SPACING OF REDUCTION STEPS: COPPER, CHLORIDE AND IDENTICAL CENTRES

QUESTION

A copper ion takes up two electrons in two steps, Cu²⁺ → Cu⁺ → Cu⁰. The spacing of the steps is ΔE = E₁ − E₂. One condition is changed at a time: chloride, temperature, number of centres, coupling between centres. Which way does the spacing or the wave respond, and by how much? The yardstick is the statistical spacing of identical centres that do not interact.

CONVENTIONS

- E_j is the formal potential of the j-th reduction step.
- ΔE > 0: the first electron enters at the more positive potential (normal order). ΔE < 0: potential inversion.
- V_T = RT/F. At 298.15 K, V_T = 25.7 mV.
- Activity coefficients are 1. The standard concentration is c° = 1 mol/L.
- Sweeps run towards negative potential. Reduction current counts as positive.

THE YARDSTICK: n IDENTICAL CENTRES

Model: a dissolved complex with n identical Cu(II)/Cu(I) centres. Each centre has the formal potential E0, whatever the state of the others. M_j is the complex with j centres reduced.

1. For one centre, the ratio reduced/oxidised is x = exp[−(E − E0)/V_T].
2. M_j comprises C(n,j) arrangements, each of weight x^j. Hence [M_j]/[M_0] = C(n,j) x^j.
3. E_j is the potential at which [M_j] = [M_(j−1)]. There x = C(n,j−1)/C(n,j) = j/(n − j + 1).
4. Therefore

E_j = E0 − (RT/F) ln[j/(n − j + 1)]

5. First step: E0 + V_T ln n. Last step: E0 − V_T ln n. So

E₁ − E_n = (2RT/F) ln n

6. For M_0 + M_n ⇌ M_1 + M_(n−1), step 2 gives Kcomp = C(n,1) C(n,n−1) = n².

For n = 2 at 298.15 K: ΔE = 35.6 mV and Kcomp = 4. The spacing comes from counting alone; no repulsion between the centres enters.

THE WAVE

Premises: dissolved species, equal diffusion coefficient D in all redox states, planar semi-infinite diffusion, Nernst equilibrium at the surface, fully oxidised solution of concentration c at the start, a starting potential far positive of all steps.

1. The sum of all [M_j] obeys the diffusion equation, starts uniform and has no flux at the surface. It stays equal to c.
2. The concentration of added electrons, m = Σ j[M_j], obeys the same equation and starts at zero. Electron exchange between dissolved complexes leaves both sums unchanged.
3. At the surface m = cν, with ν the mean number of electrons taken up per complex. For identical centres the weights sum to (1 + x)^n, so ν = x d ln(1 + x)^n/dx = nx/(1 + x).
4. This is n times the one-electron expression at every potential. The diffusion problem is linear, so the current is n times the one-electron current at every potential.

Result: one-electron shape, peak current i_p = n × the one-electron value at equal c, D, area, scan rate and temperature.

For two steps of any spacing, let s = [(E₁ + E₂)/2 − E]/V_T and a = exp[ΔE/(2V_T)]. The three states have weights 1, a e^s and e^(2s). Then

ν = (a e^s + 2e^(2s))/(1 + a e^s + e^(2s))
dν/ds = (4 + 2a cosh s)/(a + 2 cosh s)²

For a surface concentration m(0,t) that starts from zero, the flux into the solution is √(D/π) ∫ (dm/dτ)/√(t − τ) dτ, taken up to time t. With scan rate v and area A:

i = FAc √(DFv/RT) Ψ(s)
Ψ(s) = (2/√π) ∫₀^∞ ν′(s − u²) du

Here ν′ is dν/ds, and u² is the distance back along the sweep in units of V_T. For one electron, ν′ = 1/[4 cosh²(s/2)]. The peak value is Ψ = 0.4463, and the distance from half-peak to peak is 56.6 mV at 298.15 K.

THE COPPER MODEL

The two electrons of a copper ion enter the same centre, and the two steps are different reactions. Counting does not fix their spacing, so it is an input.

- Assumed potentials without chloride: E₁ = 0.15 V for Cu²⁺/Cu⁺ and E₂ = 0.52 V for Cu⁺/Cu⁰.
- Cu⁰ is a solid of activity 1.
- Chloride binds Cu⁺ alone, as CuCl₂⁻, with an assumed constant β = [CuCl₂⁻]c°²/([Cu⁺][Cl⁻]²) = 10⁵.
- [Cl⁻] means free chloride.

Total dissolved Cu(I) is c_I = α[Cu⁺], with α = 1 + β([Cl⁻]/c°)². Put [Cu⁺] = c_I/α into the two Nernst equations:

E = E₁ + V_T ln α + V_T ln([Cu²⁺]/c_I)
E = E₂ − V_T ln α + V_T ln(c_I/c°)

The first formal potential rises by V_T ln α and the second falls by the same amount. Hence

ΔE(Cl⁻) = ΔE(0) + 2V_T ln α

Equating the two lines gives, for Cu²⁺ + Cu⁰ ⇌ 2 Cu(I),

K = c_I²/([Cu²⁺]c°) = exp[ΔE(Cl⁻)/V_T]

One concentration remains in K because Cu⁰ is a solid. A comparison of this ΔE with the yardstick therefore belongs to the choice c° = 1 mol/L.

CHANGE 1: CHLORIDE FROM ZERO TO 0.1 mol/L

Reasoning. Chloride stabilises the middle state. Cu⁺ becomes easier to form and harder to reduce further. ΔE must rise, while the mean (E₁ + E₂)/2 stays put. The size is 2V_T ln α: one V_T ln α from each step.

Calculation, at 298.15 K:
- Without chloride: ΔE = −370 mV, K = 5.57 × 10⁻⁷. Inverted.
- α = 1001, so the shift is +355 mV.
- With chloride: ΔE = −15.0 mV, K = 0.558. Still inverted, and below the yardstick.

Consequence. Let copper metal be in equilibrium with Cu²⁺ held at 0.001 mol/L. Since c_I = √(K[Cu²⁺]c°), dissolved Cu(I) rises from 2.36 × 10⁻⁵ to 0.0236 mol/L, that is, by the factor α.

CHANGE 2: CHLORIDE TENFOLD, FROM 0.1 TO 1 mol/L

Reasoning. ΔE rises again. Two chlorides bind, so α grows by less than 10² = 100; the 1 in α does not grow. Two steps move, so the rise is bounded by 2V_T ln 100 = 237 mV.

Calculation. The new spacing is ΔE = +222 mV, now in normal order and wider than the yardstick. The rise lies 0.051 mV below the bound.

Where is the yardstick crossed? Set ΔE(Cl⁻) = 2V_T ln 2. Then α = 2 exp[−ΔE(0)/(2V_T)], and

[Cl⁻]/c° = √{(2 exp[−ΔE(0)/(2V_T)] − 1)/β}

This gives 0.164 mol/L. At that chloride level the copper model has the spacing of two identical centres, although it has one centre. Equal spacing does not prove identical centres.

Setting ΔE(Cl⁻) = 2V_T ln 2 picks out the crossing with the yardstick on the curve of ΔE against free chloride, drawn for T = 298.15 K, β = 10⁵ and chloride-free potentials E₁ = 0.15 V and E₂ = 0.52 V. The spacing hardly moves at the lowest chloride levels, then climbs through zero, where inversion gives way to normal order, and crosses the yardstick shortly afterwards.

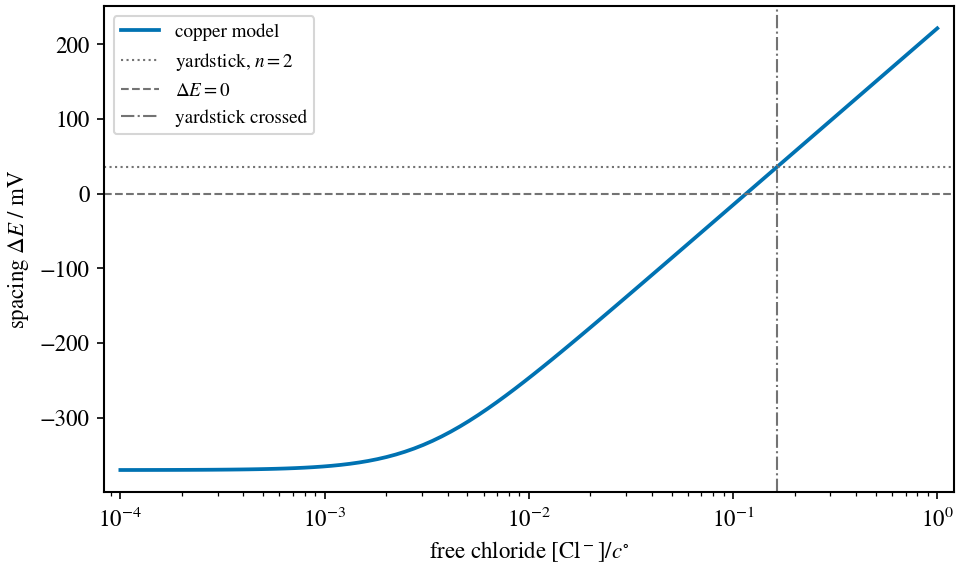

CHANGE 3: TWO IDENTICAL CENTRES, WARMED FROM 298.15 TO 348.15 K

Reasoning. The number of arrangements does not depend on temperature, so Kcomp stays at 4. The spacing is V_T ln Kcomp and grows in proportion to T. A shift of E0 with temperature moves both steps together and drops out. The wave is fixed in s, so its width in volts also grows as T. At fixed D the peak current carries the factor √(1/T) and falls.

Calculation:
- Spacing: 35.6 → 41.6 mV, a rise of 5.97 mV.
- Half-peak to peak: 56.6 → 66.1 mV.
- Peak current: multiplied by 0.925.

CHANGE 4: FROM TWO TO FOUR IDENTICAL CENTRES

Reasoning. The distance from first to last step goes as ln n. Since ln 4 = 2 ln 2, it doubles. Kcomp goes from 4 to 16. The wave does not broaden, because every centre still follows the one-electron law. The peak current doubles at equal c and D.

Calculation, at 298.15 K:
- First to last step: 35.6 → 71.2 mV.
- Neighbouring steps differ by V_T ln{(j + 1)(n − j + 1)/[j(n − j)]}. For n = 4 the three gaps are 25.2, 20.8 and 25.2 mV.
- Half-peak to peak: 56.6 mV before and after.
- Peak current relative to one electron: 2 → 4.

Scaling by n^(3/2) would give 8 for n = 4. It fails here because the four electrons do not enter as one unit.

CHANGE 5: COUPLING BETWEEN TWO CENTRES, FROM NONE TO STRONG INVERSION

Take a dissolved model complex that meets the premises of the wave section. Its mean potential and temperature are fixed. A coupling now lowers ΔE from the statistical value, first to zero and then to −370 mV, the number of the chloride-free copper model. The deposition wave of solid copper is a different problem and is not computed here.

Reasoning. Lower ΔE means smaller a, and the middle state loses weight. The two electrons enter over a narrower range of potential, so the wave must sharpen and its peak must rise. In the limit a → 0,

ν = 2e^(2s)/(1 + e^(2s))

This is twice the one-electron function with s replaced by 2s. Doubling the argument halves the width. It also multiplies the current by √2, since the flux integral is a derivative of order one half. With the factor 2 for two electrons, the limit is i_p = 2√2 = 2^(3/2) times the one-electron value.

Calculation from Ψ, at 298.15 K:

ΔE / mV | i_p relative to one electron | half-peak to peak / mV
35.6 | 2 | 56.6
0 | 2.28 | 41.1
−370 | 2.83 | 28.3

The last row agrees with 2^(3/2) and with half the one-electron width to within 1 per cent. The first row has the factor 2 and the full one-electron width. Thus two electrons per molecule do not by themselves give the narrow wave; strong inversion does.

ANSWER IN BRIEF

- More chloride: ΔE of the copper model rises by 2V_T ln α; inversion gives way to normal order.
- Higher temperature: the statistical spacing rises as T; Kcomp stays at n².
- More identical centres: the first-to-last distance rises as ln n and the peak current as n; the width stays.
- Coupling towards inversion: the peak factor for two electrons rises from 2 towards 2^(3/2), and the width falls towards one half.